**The lattice Dirac comb and Poisson summation, with the reciprocal rods of a graphene net**

Put a unit spike on every point of a lattice and take the Fourier transform. The outcome is another set of spikes, on the reciprocal lattice. This guide proves that twice, then uses it on a honeycomb net. At each "Predict", cover the lines below and write your answer first.

**Conventions**

The lattice has d dimensions and basis vectors a₁ … a_d. Its points are R = Σⱼ uⱼaⱼ with integers uⱼ. The cell content is V: an area for d = 2, a volume for d = 3. The reciprocal basis obeys bᵢ·aⱼ = δᵢⱼ, without a factor 2π, and H = Σⱼ hⱼbⱼ with integers hⱼ. Hence H·R is an integer.

The transform and its inverse are

F(s) = ∫ f(r) exp(2πi s·r) dr,  f(r) = ∫ F(s) exp(−2πi s·r) ds.

Test functions are infinitely differentiable, and they and all their derivatives fall off faster than any inverse power of distance. Their transforms have the same properties. A hat marks the forward transform, so F = f̂.

The transform of the comb Σ_R δ(r−R) is defined by its action on a test function φ(s): the action is Σ_R φ̂(R).

**The result to prove**

(C) The transform of Σ_R δ(r−R) is (1/V) Σ_H δ(s−H). That is, Σ_R φ̂(R) = (1/V) Σ_H φ(H).

(P) Σ_R f(R) = (1/V) Σ_H F(H).

**Route 1: add the waves from a finite net**

Give the lattice point R the weight w_N(R) = Πⱼ (1 − |uⱼ|/N) if every |uⱼ| < N, and zero otherwise. The weighted comb has the transform

S_N(s) = Σ_R w_N(R) exp(2πi s·R).

Write xⱼ = s·aⱼ. Then s·R = Σⱼ uⱼxⱼ, and the sum splits into a product of one-dimensional factors of the same form, S_N = Πⱼ K_N(xⱼ), with

K_N(x) = Σ_{|n|<N} (1 − |n|/N) exp(2πi n x).

*Predict: can K_N be negative?*

No. Among the pairs (m, m′) with both members from 0 to N−1, the difference n occurs N − |n| times. Therefore

K_N(x) = (1/N) |Σ_{m=0}^{N−1} exp(2πi m x)|² = sin²(πNx) / [N sin²(πx)],

where the last step sums a geometric series. At integer x the quotient is replaced by its limit N.

Three properties follow:

1. K_N ≥ 0, and K_N has period 1.
2. Its integral over one period is 1, because the terms with n ≠ 0 integrate to zero.
3. For ε ≤ |x| ≤ 1/2 it is at most 1/[N sin²(πε)], which tends to zero as N grows.

How does K_N change over one period as N grows? The curves for N = 2, 4 and 6 are centred on x = 0, where the peak rises to the height N and becomes narrower. Between the peak and the ends of the period only low side lobes remain, and no curve falls below zero.

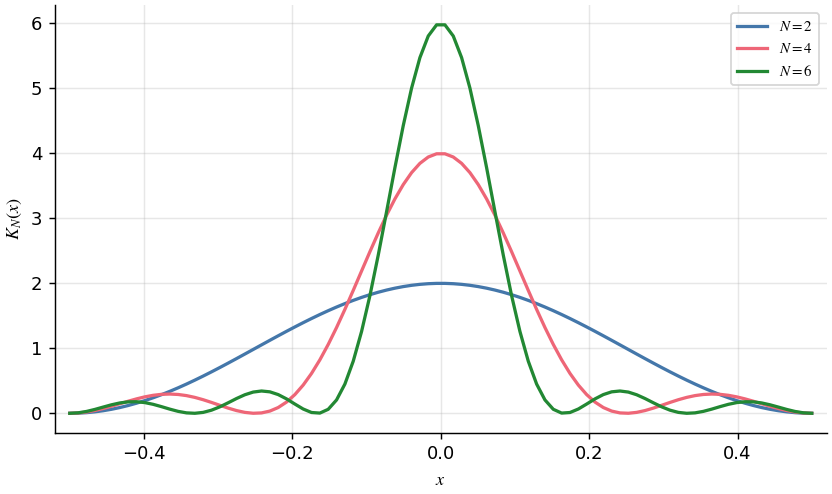

*Predict: the factors pile up at integer x. Where is that in s, and what happens to the volume element?*

Since bᵢ·aⱼ = δᵢⱼ, we have s = Σⱼ xⱼbⱼ, so integer xⱼ means s = H. The matrix of the bᵢ times the transposed matrix of the aⱼ is the unit matrix. Their determinants are therefore inverse to each other, and ds = dx/V. This is the origin of the factor 1/V.

Now integrate S_N against φ. Cut the x space into unit cubes centred on the integer points and add the pieces:

∫ φ(s) S_N(s) ds = (1/V) ∫ Φ(y) Πⱼ K_N(yⱼ) dy, all |yⱼ| ≤ 1/2,

Φ(y) = Σ_H φ(H + Σⱼ yⱼbⱼ).

The fast decay of φ makes this series converge uniformly, so Φ is continuous. Let M be the maximum of |Φ|. By the three properties, the integral on the right differs from Φ(0) by at most

max |Φ(y) − Φ(0)| over |yⱼ| ≤ ε, plus 2Md/[N sin²(πε)].

Let N → ∞ first; the second part vanishes. Then let ε → 0; the first part vanishes by continuity. The limit is (1/V) Φ(0) = (1/V) Σ_H φ(H).

*Predict: what does the left side tend to?*

Before the limit it equals the finite sum Σ_R w_N(R) φ̂(R). Each weight lies between 0 and 1 and tends to 1, and Σ_R |φ̂(R)| converges. By dominated convergence the limit is Σ_R φ̂(R). This proves (C).

For (P), choose φ = F. The inversion theorem gives φ̂(R) = f(−R). Because −R runs over the same lattice as R, the left side is Σ_R f(R).

**Route 2: fold the function into one cell**

Start in direct space with a test function f, and add all its lattice translates:

Q(r) = Σ_R f(r+R).

This series and the series of its derivatives converge uniformly on a cell. So Q is infinitely differentiable and has the periods of the lattice.

*Predict: which plane waves can appear in Q?*

Those with the same periods: exp(−2πi H·r). The Fourier series theorem for infinitely differentiable periodic functions says that

Q(r) = Σ_H c_H exp(−2πi H·r),  c_H = (1/V) ∫_cell Q(r) exp(2πi H·r) dr,

with absolute convergence. Insert the definition of Q. Since exp(2πi H·R) = 1, that factor may be supplied freely:

c_H = (1/V) Σ_R ∫_cell f(r+R) exp[2πi H·(r+R)] dr.

*Predict: what do the shifted cells add up to?*

They tile all space once, so c_H = F(H)/V. Hence

(Q) Σ_R f(r+R) = (1/V) Σ_H F(H) exp(−2πi H·r).

Setting r = 0 gives (P).

For (C), choose f = φ̂. The inversion theorem gives F(s) = φ(−s), and (P) becomes Σ_R φ̂(R) = (1/V) Σ_H φ(−H). Since −H runs over the same reciprocal lattice as H, this is (C).

**What each route assumes**

Both routes assume an infinite lattice with linearly independent basis vectors, and smooth, fast-decaying test functions.

Route 1 further uses dominated convergence and the continuity of Φ. It proves its own concentration at the points H and does not call on the Fourier series theorem. It reaches (C) first and needs the inversion theorem to pass to (P).

Route 2 takes the Fourier series theorem as given. It needs no finite net and no limit of peaked functions. It reaches (P) first and needs the inversion theorem to pass to (C).

**Two consequences**

*Density.* Let a periodic density be ρ(r) = Σ_R g(r−R), with g a test function. Define F_H = ∫_cell ρ(r) exp(2πi H·r) dr. The tiling argument shows that F_H is the transform of g at H. Replacing R by −R in (Q) gives

ρ(r) = (1/V) Σ_H F_H exp(−2πi H·r).

*Gaussian.* For t > 0, f(r) = exp(−πt r²) has the transform t^(−d/2) exp(−πs²/t), one factor t^(−1/2) for each dimension. So (P) gives

Σ_R exp(−πt R²) = t^(−d/2) V⁻¹ Σ_H exp(−πH²/t).

For d = 3 the prefactor is t^(−3/2)/V. For a planar net it is 1/(tA), with A the cell area.

**The hexagonal net**

Take a model of a graphene sheet: a planar honeycomb of identical point scatterers, with an assumed lattice parameter a = 0.25 nm. Choose

a₁ = a(1, 0),  a₂ = a(−1/2, √3/2).

*Predict: find b₁, b₂ and the cell area A.*

b₁ = (1/a)(1, 1/√3),  b₂ = (1/a)(0, 2/√3),  A = √3a²/2.

With H = hb₁ + kb₂ this yields |H|² = 4(h² + hk + k²)/(3a²), while R = ua₁ + va₂ has R² = a²(u² − uv + v²).

Check the Gaussian identity with t = τ/a² and τ = 0.5. The direct sum is 2.3125876, and the reciprocal side is 2.3125876. The term H = 0 alone gives 2.3094011.

Now place the two atoms of the cell at fractional coordinates (1/3, 2/3) and (2/3, 1/3). Shifting a comb by rⱼ multiplies its transform by exp(2πi s·rⱼ). At s = H the two atoms therefore contribute

P_hk = exp[2πi(h+2k)/3] + exp[2πi(2h+k)/3] = 2 cos[2π(h−k)/3].

This is 2 if h−k is divisible by 3, and −1 otherwise.

**From points to rods**

The sheet lies in the plane z = 0, so its density in space is the planar density times δ(z).

*Predict: how does the transform depend on s_z?*

It does not. The transform of δ(z) is 1 for every s_z. With s∥ the component of s in the plane, the transform of the sheet is

(1/A) Σ_H P_hk δ(s∥ − H).

Each planar reciprocal point has become a rod, a line normal to the sheet.

Let a beam of wavelength λ = 0.1 nm fall along +z, and treat the scattering as single and elastic. With waves written exp[2πi(νt′ − k·r)], where ν is the frequency and t′ the time, s = k − k₀ and |k| = |k₀| = 1/λ. A rod demands k∥ = H and leaves k_z free. Elasticity then fixes

k_z = ±√(1/λ² − |H|²),

which is real when λ|H| ≤ 1. The transmitted beam, with k_z > 0, is deflected by ψ, where sin ψ = λ|H|.

*Predict: of the rods 10, 11 and 20, which has the largest |P_hk|?*

| Rod hk | \|H\| in nm⁻¹ | P_hk | ψ in degrees |
|---|---|---|---|
| 10 | 4.62 | −1 | 27.5 |
| 11 | 8 | 2 | 53.1 |
| 20 | 9.24 | −1 | 67.5 |

It is rod 11, where both atoms scatter in phase. Its squared amplitude factor is 4 times that of the other two. The positions of the rods come from the comb, and their weights come from the contents of the cell.